# Work done by a force error

Our bond is a two-site mean-field model, no particular molecule. At each time step we diagonalize only once, so the electrons are slightly wrong, and so is the force. What does that error do to the energy over one full vibration? Work is force times distance, so look for enclosed area.

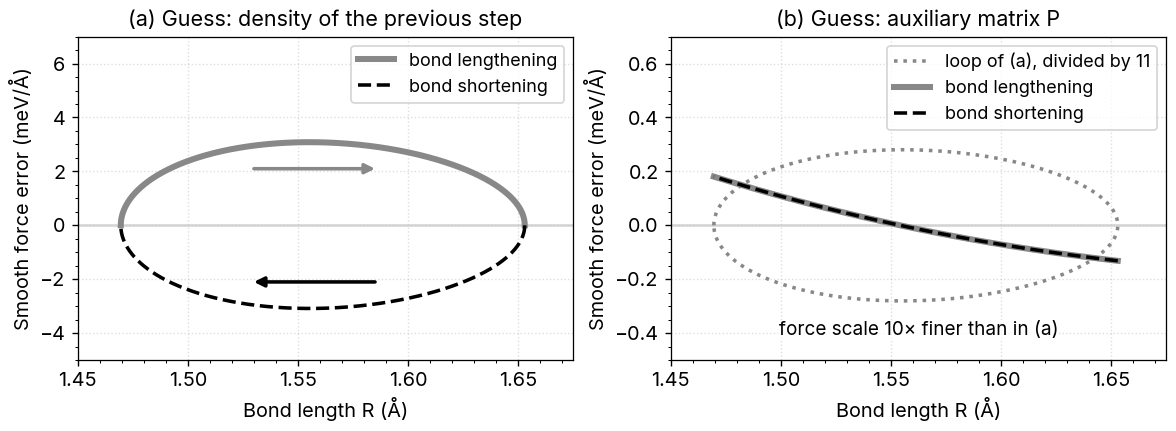

Follow the arrows on the left. Here the guess is the previous density, which lags behind the nuclei, so the error follows the velocity and changes sign when the bond turns round. On both branches it pushes along the motion. Treat the loop as an ellipse: π times half its width times half its height. You should get a little under 1 meV, gained in every vibration.

On the right, the guess is an auxiliary matrix P, advanced by a rule that reads the same forwards and backwards in time. The smooth error now depends on acceleration and velocity squared. Neither changes when the motion is reversed, so find the dashed line: it lies on the grey one. What the error gives on the way out, it takes back on the return.

Now the dotted loop, the left-hand error made eleven times smaller. It still encloses area, so it would still heat the bond.

P also carries a fast free oscillation, left out here.